\section*{Conventions and the claim}

I consider $N$ atoms with masses $m_i$ and positions $r_i$, and one site M that takes part in the interactions but has no mass. Vectors are columns of three Cartesian components, $T$ marks the transpose, and $I$ is the unit matrix. The position of the site is a continuously differentiable function of the atomic positions,
\begin{equation}
r_M=X(r_1,\dots,r_N),\qquad (J_i)_{\alpha\beta}=\frac{\partial X_\alpha}{\partial r_{i\beta}} .
\end{equation}
I take this function to be covariant: for every proper rotation $R$ and every translation $b$,
\begin{equation}\label{cov}
X(Rr_1+b,\dots,Rr_N+b)=R\,X(r_1,\dots,r_N)+b .
\end{equation}
Let $F$ be the force that the interactions exert on the site and $F_i^0$ the force that they exert directly on atom $i$. I write $f_i$ for the share of $F$ that atom $i$ receives, so that its total force is $F_i^0+f_i$. I want to show that
\begin{equation}\label{claim}
f_i=J_i^TF,\qquad \sum_i f_i=F,\qquad \sum_i r_i\times f_i=r_M\times F .
\end{equation}

My virial tensor is the sum of force times transposed position. Before redistribution the site counts as a particle, and the sum is $W_0=\sum_iF_i^0r_i^T+Fr_M^T$. After redistribution it is $W=\sum_i(F_i^0+f_i)r_i^T$. The virial correction is the difference
\begin{equation}\label{dW}
\Delta W=W-W_0=\sum_i f_ir_i^T-Fr_M^T .
\end{equation}
It has to be added to $W_0$, whereas $W$ already contains it.

For water I label the oxygen O and the hydrogens 1 and 2, and I define
\begin{equation}
\begin{gathered}
u=r_1-r_O,\qquad v=r_2-r_O,\qquad \rho=r_M-r_O,\\
s=u+v,\qquad S=|s|,\qquad n=s/S,\qquad w=u\times v .
\end{gathered}
\end{equation}
The unit vector $n$ points from O to the midpoint of the hydrogens, and it bisects the bond angle when $|u|=|v|$. I treat three sites,
\begin{align}
\rho&=a\,s &&\text{(linear)},\label{lin}\\
\rho&=d\,n &&\text{(fixed distance)},\label{fix}\\
\rho&=a\,s+c\,w &&\text{(out of plane)},\label{oop}
\end{align}
where the pure number $a$, the length $d>0$ and the inverse length $c$ are constants. All three obey \eqref{cov}, because $u$ and $v$ are unchanged by a translation and $s$, $n$ and $w$ turn with a proper rotation.

For equal bond lengths $\ell$ and a bond angle $\theta$ I have $S^2=2\ell^2(1+\cos\theta)$, hence $S=2\ell\cos(\theta/2)$. To put the linear site at the distance $d$ from O in a reference geometry $(\ell_0,\theta_0)$, I therefore need
\begin{equation}\label{a}
a=\frac{d}{2\ell_0\cos(\theta_0/2)} .
\end{equation}
When the molecule flexes, the linear site lies at the distance $aS$, which varies with $S$. The site \eqref{fix} stays at the distance $d$ in every geometry with $S>0$, and it defines my flexible four-site water.

\section*{Route 1: eliminate the site and differentiate the energy}

\subsection*{General rule}

I start from a differentiable potential $U(r_1,\dots,r_N,r_M)$, whose partial gradients define $F_i^0=-\nabla_iU$ and $F=-\nabla_MU$. The site has no kinetic energy and no coordinates of its own, so the Lagrangian is
\begin{equation}
L=\sum_i\tfrac12m_i|\dot r_i|^2-\tilde U,\qquad
\tilde U=U\bigl(r_1,\dots,r_N,X(r_1,\dots,r_N)\bigr).
\end{equation}
The Euler--Lagrange equations are $m_i\ddot r_i=-\nabla_i\tilde U$. A displacement of the atoms moves the site by $\delta r_M=\sum_iJ_i\,\delta r_i$ to first order, and the chain rule gives
\begin{equation}
-\delta\tilde U=\sum_iF_i^0\cdot\delta r_i+F\cdot\delta r_M
=\sum_i\bigl(F_i^0+J_i^TF\bigr)\cdot\delta r_i .
\end{equation}
The displacements are independent, so $f_i=J_i^TF$. An equivalent statement, from which I can read off the shares without writing any matrix, is
\begin{equation}\label{work}
\sum_if_i\cdot\delta r_i=F\cdot\delta r_M\quad\text{for all }\delta r_i .
\end{equation}

Now I use covariance. If all atoms move by the same vector $b$, then \eqref{cov} gives $\delta r_M=b$, and \eqref{work} becomes $b\cdot\sum_if_i=b\cdot F$. If they turn through an infinitesimal rotation vector $\omega$, then $\delta r_i=\omega\times r_i$ and $\delta r_M=\omega\times r_M$. A cyclic permutation of the triple products turns \eqref{work} into
\begin{equation}
\omega\cdot\sum_ir_i\times f_i=\omega\cdot(r_M\times F).
\end{equation}
Since $b$ and $\omega$ are arbitrary, the total force and the total torque are conserved, and \eqref{claim} is proved.

\subsection*{The three sites}

For water I have $\delta r_M=\delta r_O+\delta\rho$, $\delta r_1=\delta r_O+\delta u$ and $\delta r_2=\delta r_O+\delta v$. Equation \eqref{work} then separates into
\begin{equation}\label{read}
f_1\cdot\delta u+f_2\cdot\delta v=F\cdot\delta\rho,\qquad f_O=F-f_1-f_2 .
\end{equation}
For the linear site $\delta\rho=a(\delta u+\delta v)$, so the force is divided with the weights that build the position:
\begin{equation}\label{flin}
f_O=(1-2a)F,\qquad f_1=f_2=aF .
\end{equation}

For the fixed-distance site I also have to vary the normalisation. From $S^2=s\cdot s$ I get $\delta S=n\cdot\delta s$, and therefore
\begin{equation}\label{dn}
\delta n=\frac{\delta s}{S}-\frac{s\,\delta S}{S^2}=\frac{P\,\delta s}{S},\qquad P=I-nn^T .
\end{equation}
The symmetric matrix $P$ projects onto the plane perpendicular to $n$. Inserting $\delta\rho=(d/S)P(\delta u+\delta v)$ into \eqref{read}, I find
\begin{equation}\label{ffix}
f_1=f_2=\frac dS\,PF,\qquad f_O=F-\frac{2d}{S}\,PF .
\end{equation}
The component of $F$ along $n$ goes entirely to the oxygen. The perpendicular component is divided with the weights $(1-2d/S,\,d/S,\,d/S)$, which depend on the instantaneous geometry.

For the out-of-plane site I need $\delta w=\delta u\times v+u\times\delta v$. For any vector $q$, permuting the triple products gives
\begin{equation}\label{triple}
q\cdot\delta w=(v\times q)\cdot\delta u+(q\times u)\cdot\delta v .
\end{equation}
With $q=F$ in \eqref{read} I obtain
\begin{equation}\label{foop}
\begin{gathered}
f_1=aF+c\,v\times F,\qquad f_2=aF+c\,F\times u,\\
f_O=(1-2a)F+c\,(u-v)\times F .
\end{gathered}
\end{equation}

\subsection*{The virial as a strain derivative}

I strain the atomic positions by $\delta r_i=\eta r_i$, where $\eta$ is an arbitrary infinitesimal matrix, and I write $A:B=\sum_{\alpha\beta}A_{\alpha\beta}B_{\alpha\beta}$. The energy changes by $\delta\tilde U=-\eta:W$, so $W$ is the virial that gives the strain derivative of the energy. Equations \eqref{dW} and \eqref{work} yield
\begin{equation}\label{strain}
\eta:\Delta W=F\cdot(\delta r_M-\eta r_M)=F\cdot(\delta\rho-\eta\rho).
\end{equation}
The correction thus measures how far the site departs from the strain applied to the atoms. An antisymmetric $\eta$ is a rotation, for which the right side vanishes by covariance, so $\Delta W$ is symmetric.

The linear site follows the strain, $\delta\rho=a\eta s=\eta\rho$, and has $\Delta W=0$. For the fixed-distance site, \eqref{dn} gives $\delta\rho=dP\eta n$, so that $\delta\rho-\eta\rho=-d\,n\,(n\cdot\eta n)$. Hence
\begin{equation}\label{Wfix}
\Delta W=-d\,(F\cdot n)\,nn^T,\qquad \operatorname{tr}\Delta W=-d\,F\cdot n .
\end{equation}
For the out-of-plane site I expand the identity $(Au)\times(Av)=(\det A)(A^{-1})^Tw$ at $A=I+\eta$, which gives $\delta w=(\operatorname{tr}\eta)w-\eta^Tw$. Then $\delta\rho-\eta\rho=c[(\operatorname{tr}\eta)w-\eta^Tw-\eta w]$, and
\begin{equation}\label{Woop}
\Delta W=c\,\bigl[(F\cdot w)I-Fw^T-wF^T\bigr],\qquad \operatorname{tr}\Delta W=c\,F\cdot w .
\end{equation}

\section*{Route 2: keep the site and solve for the reactions}

\subsection*{General rule}

This time I use no potential and treat $r_M$ as three further coordinates, belonging to a particle of mass $\mu$. I tie it to the atoms by three continuously differentiable scalar conditions
\begin{equation}
g_k(r_1,\dots,r_N,r_M)=0,\qquad k=1,2,3,
\end{equation}
where each function $g_k$ is unchanged by a common translation or proper rotation of all its arguments. Let $G_i$ and $G$ be the $3\times3$ matrices whose $k$th rows are the gradients of $g_k$ with respect to $r_i$ and $r_M$. I require $G$ to be invertible.

I take the constraints to be ideal, meaning that their reactions do no work in any displacement compatible with them. By d'Alembert's principle the reactions are then combinations of the gradients, with three multipliers collected in a column $\lambda$. Newton's equations read
\begin{equation}\label{newton}
m_i\ddot r_i=F_i^0+G_i^T\lambda,\qquad \mu\ddot r_M=F+G^T\lambda .
\end{equation}
The share of atom $i$ is now the reaction that acts on it. For $\mu=0$ the second equation is a balance of forces that fixes the multipliers:
\begin{equation}\label{bal}
G^T\lambda=-F,\qquad f_i=G_i^T\lambda=-(G^{-1}G_i)^TF .
\end{equation}
Because $G$ is invertible, the implicit function theorem gives a unique local solution $r_M=X(r_1,\dots,r_N)$ of the constraints, with $G_i+GJ_i=0$. Thus $-G^{-1}G_i=J_i$, and \eqref{bal} is $f_i=J_i^TF$.

For the conservation laws I differentiate the invariance of each $g_k$ with respect to a translation and a rotation:
\begin{equation}
\sum_i\nabla_ig_k+\nabla_Mg_k=0,\qquad
\sum_ir_i\times\nabla_ig_k+r_M\times\nabla_Mg_k=0 .
\end{equation}
Multiplying by $\lambda_k$ and summing over $k$, I see that the reactions on atoms and site together have no resultant and no torque. The reaction on the site is $-F$, so $\sum_if_i-F=0$ and $\sum_ir_i\times f_i-r_M\times F=0$. This completes the second proof of \eqref{claim}.

The same observation identifies \eqref{dW} as the virial of all the reactions, that on the site included. For water I write the constraints as functions of $u$, $v$ and $\rho$, so that $\nabla_O=-\nabla_u-\nabla_v-\nabla_\rho$. My working equations become
\begin{equation}\label{react}
\begin{gathered}
F=-\sum_k\lambda_k\nabla_\rho g_k,\qquad f_1=\sum_k\lambda_k\nabla_ug_k,\\
f_2=\sum_k\lambda_k\nabla_vg_k,\qquad f_O=F-f_1-f_2,
\end{gathered}
\end{equation}
and the virial correction is a sum over the constraints,
\begin{equation}\label{Tk}
\Delta W=\sum_k\lambda_kT_k,\qquad
T_k=(\nabla_ug_k)u^T+(\nabla_vg_k)v^T+(\nabla_\rho g_k)\rho^T .
\end{equation}
In what follows I assume $w\ne0$, and I evaluate each gradient on the constraint surface after differentiating.

\subsection*{The fixed-distance site}

With $p=w\times s$, the vectors $s$, $w$ and $p$ are mutually orthogonal. I choose
\begin{equation}
g_1=\tfrac12(\rho\cdot\rho-d^2),\qquad g_2=\rho\cdot w,\qquad g_3=\rho\cdot p .
\end{equation}
The first condition is a rigid rod from O to M, the second keeps the rod in the molecular plane, and the third aligns it with $s$. I take the branch $\rho=\kappa s$ with $\kappa=d/S$.

The function $g_1$ does not contain $u$ or $v$. For $g_2$, the vector identity \eqref{triple} gives $\nabla_ug_2=v\times\rho=-\kappa w$ and $\nabla_vg_2=\rho\times u=-\kappa w$. For $g_3$ at fixed $\rho$ I have
\begin{equation}
\delta g_3=\delta w\cdot(s\times\rho)+\delta s\cdot(\rho\times w).
\end{equation}
The first term vanishes because $\rho$ is parallel to $s$, and in the second $\rho\times w=-\kappa p$. The gradients are therefore
\begin{equation}
\begin{array}{c|ccc}
 &\nabla_u&\nabla_v&\nabla_\rho\\ \hline
g_1&0&0&d\,n\\
g_2&-\kappa w&-\kappa w&w\\
g_3&-\kappa p&-\kappa p&p
\end{array}
\end{equation}
The balance on the site is $F=-(\lambda_1d\,n+\lambda_2w+\lambda_3p)$. Its parts along and across $n$ give
\begin{equation}
\lambda_1=-\frac{F\cdot n}{d},\qquad \lambda_2w+\lambda_3p=-\bigl[F-(F\cdot n)n\bigr].
\end{equation}
Each hydrogen then receives
\begin{equation}
f_1=f_2=-\kappa(\lambda_2w+\lambda_3p)=\frac dS\bigl[F-(F\cdot n)n\bigr],
\end{equation}
which is \eqref{ffix}. In \eqref{Tk} I find $T_2=w(\rho-\kappa s)^T=0$ and $T_3=p(\rho-\kappa s)^T=0$, while $T_1=d^2nn^T$. Hence $\Delta W=\lambda_1d^2nn^T=-d(F\cdot n)nn^T$, which is \eqref{Wfix}. The whole correction is the virial of the axial force in the rod.

\subsection*{The out-of-plane and linear sites}

Here I choose
\begin{equation}
g_1=(\rho-as)\cdot u,\qquad g_2=(\rho-as)\cdot v,\qquad g_3=\rho\cdot w-c\,w\cdot w .
\end{equation}
The first two conditions make $\rho-as$ a multiple of $w$. Since $s\cdot w=0$, the third sets that multiple to $c$. At fixed $\rho$ I have $\delta g_3=(\rho-2cw)\cdot\delta w=(as-cw)\cdot\delta w$. Using \eqref{triple} and $v\times s=s\times u=-w$, I get
\begin{equation}
\begin{array}{c|ccc}
 &\nabla_u&\nabla_v&\nabla_\rho\\ \hline
g_1&cw-au&-au&u\\
g_2&-av&cw-av&v\\
g_3&-aw-c\,v\times w&-aw-c\,w\times u&w
\end{array}
\end{equation}
The balance on the site is $F=-(\lambda_1u+\lambda_2v+\lambda_3w)$. In \eqref{react} the terms proportional to $a$ add up to $aF$, which leaves
\begin{equation}
f_1=aF+c(\lambda_1w-\lambda_3\,v\times w),\qquad
f_2=aF+c(\lambda_2w-\lambda_3\,w\times u).
\end{equation}
Crossing the balance with $v$ and with $u$ shows that the two brackets equal $v\times F$ and $F\times u$. I have recovered \eqref{foop}, and at $c=0$ the linear weights \eqref{flin}.

In the tensors $T_k$ the terms proportional to $a$ cancel, and I am left with
\begin{equation}
\begin{gathered}
T_1=c(wu^T+uw^T),\qquad T_2=c(wv^T+vw^T),\\
T_3=c\bigl[ww^T-(v\times w)u^T-(w\times u)v^T\bigr].
\end{gathered}
\end{equation}
The vectors $v\times w$, $w\times u$ and $w$, divided by $|w|^2$, form the basis reciprocal to $u$, $v$, $w$. Its completeness relation is
\begin{equation}
(v\times w)u^T+(w\times u)v^T+ww^T=|w|^2I,
\end{equation}
so $T_3=c(2ww^T-|w|^2I)$. Summing with the multipliers and using the balance once more gives $\Delta W=-c(Fw^T+wF^T+\lambda_3|w|^2I)$. The scalar product of the balance with $w$ gives $\lambda_3|w|^2=-F\cdot w$, and I arrive at \eqref{Woop}. At $c=0$ the correction vanishes.

\section*{A check on a model molecule}

I take a model water molecule with the assumed parameters $\ell_0=0.96$~\AA, $\theta_0=105$ degrees, $d=0.15$~\AA{} and site charge $q_M=-1\,e$, where $e$ is the elementary charge. Equation \eqref{a} gives $a=0.128$. I distort the molecule to $|u|=1.02$~\AA, $|v|=0.94$~\AA{} and $\theta=110$ degrees. The oxygen is at the origin, the molecule lies in the $xy$ plane with its angle bisector along $+y$, and hydrogen 1 is on the side $x>0$. A linear site would now lie 0.145~\AA{} from O. For the fixed-distance site the weight of the perpendicular force is $d/S=0.133$.

I add an ion of charge $q_X=1\,e$ at $r_X=(1,\,-2,\,1.5)$~\AA{} and keep the single energy term
\begin{equation}
U=\frac{q_Mq_X}{4\pi\varepsilon_0|r_M-r_X|},
\end{equation}
with $\varepsilon_0$ the vacuum permittivity. Coulomb's law and \eqref{ffix} give these forces for the model, in eV/\AA:
\begin{center}
\begin{tabular}{lrrr}
 & $x$ & $y$ & $z$\\ \hline
$F$ & 0.648 & -1.406 & 0.981\\
$f_O$ & 0.455 & -1.395 & 0.720\\
$f_1=f_2$ & 0.097 & -0.006 & 0.131
\end{tabular}
\end{center}
The force on the ion is $-F$, so $\operatorname{tr}W_0=F\cdot(r_M-r_X)=U=-5.138$~eV. Equation \eqref{Wfix} adds 0.205~eV, which gives $\operatorname{tr}W=-4.933$~eV. As a direct check I scale all atomic positions, the ion's included, by $1+t$ and rebuild the site from \eqref{fix}. The derivative $-d\tilde U/dt$ at $t=0$ is -4.933~eV, in agreement.

The scaling check of \eqref{Wfix} can be repeated for other positions of the ion, so I vary its coordinate $y_X$ at $x_X=1$~\AA{} and $z_X=1.5$~\AA{} and keep the distorted molecule fixed. The correction $-d\,F\cdot n$ coincides everywhere with the direct result $-d\tilde U/dt-U$, whereas a linear site would need no correction. It is positive when the ion pulls the site towards the oxygen, negative when it pulls the site away, and zero where $F$ is perpendicular to $n$.

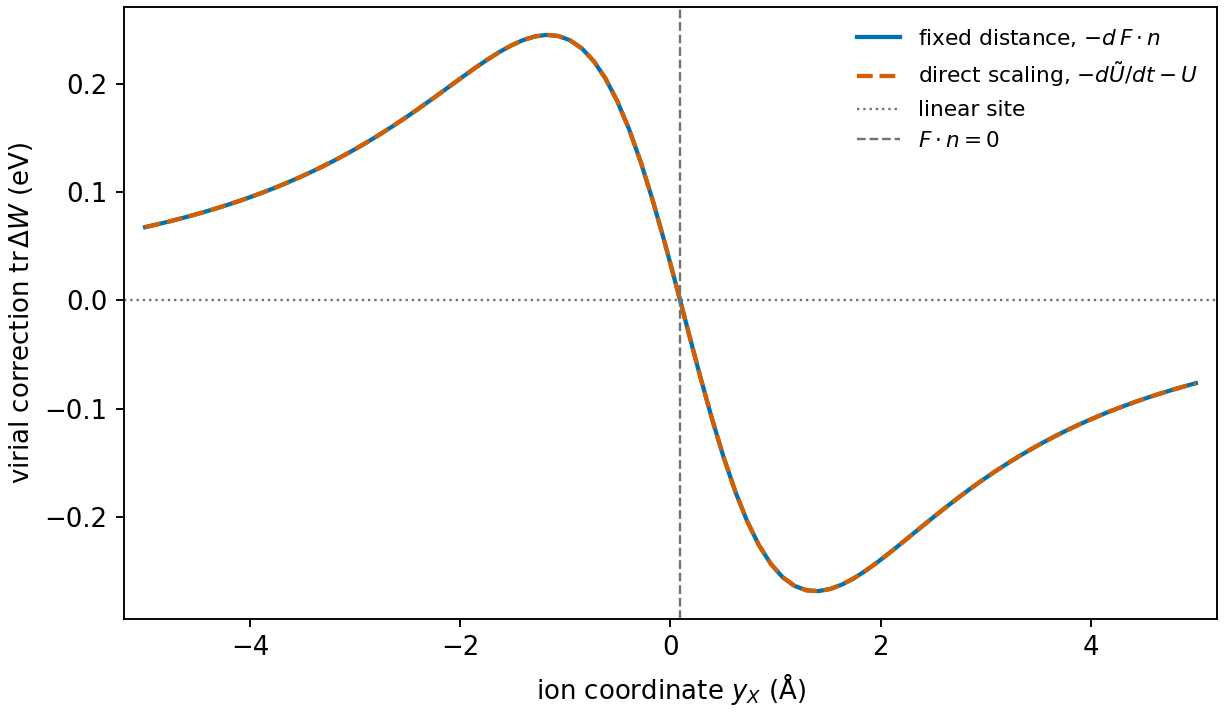

\section*{What each route assumes}

Both routes assume a site without mass whose position is fixed by the instantaneous atomic positions. In both, the rule $f_i=J_i^TF$ is obtained without any symmetry. Translation symmetry enters for the total force, and rotation symmetry for the total torque. Neither route requires the interactions themselves to have these symmetries, so \eqref{claim} also holds when $F$ comes from an external field.

Route 1 assumes that $F$ derives from a differentiable potential and that I know $X$ as a differentiable function. The fixed-distance site needs $S>0$, and the other two sites, being polynomials, need no condition on the geometry. The route defines the atomic forces as minus the gradient of $\tilde U$. Since its Lagrangian has no explicit time dependence, it also shows that the kinetic energy of the atoms plus $\tilde U$ is conserved.

Route 2 assumes no potential, so it also covers a force $F$ that depends on velocities or is not conservative. In exchange it assumes ideal, invariant constraints with an invertible $G$. For my choices, $\det G=-dS|w|^2$ for the fixed-distance site and $\det G=|w|^2$ for the other two, so the route excludes a collinear molecule. Wherever three atoms are not collinear, they define an orthonormal frame $e_k$ that turns with them, and $g_k=e_k\cdot(r_M-X)$ supplies suitable constraints for any covariant $X$. This route also shows where the missing mass enters. For $\mu\ne0$, equation \eqref{newton} gives $f_i=J_i^T(F-\mu\ddot r_M)$, so the shares would involve the acceleration of the site.

Conservation of force and torque cannot replace the potential of Route 1 or the ideal constraints of Route 2. To see this, I give the fixed-distance site the trial shares $((1-2\kappa)F,\,\kappa F,\,\kappa F)$, with the instantaneous $\kappa=d/S$ and no projector. They add up to $F$, and their torque about O is $\kappa s\times F=\rho\times F$, so they satisfy both conservation laws. For a uniform $F$ and a fixed oxygen, however, their work is $(d/S)F\cdot\delta s$, and
\begin{equation}
\nabla_s\times\Bigl(\frac dS\,F\Bigr)=-\frac{d}{S^2}\,n\times F .
\end{equation}
This curl is nonzero whenever $F$ has a component across $n$, so the trial shares have no potential although $F$ has one. They also do the work $\kappa(F\cdot n)\,\delta S$ when $s$ changes along $n$, a displacement that leaves the site at rest. The projector in \eqref{ffix} removes this work and restores \eqref{work}, which Route 1 obtains from the chain rule and Route 2 from the ideal constraints.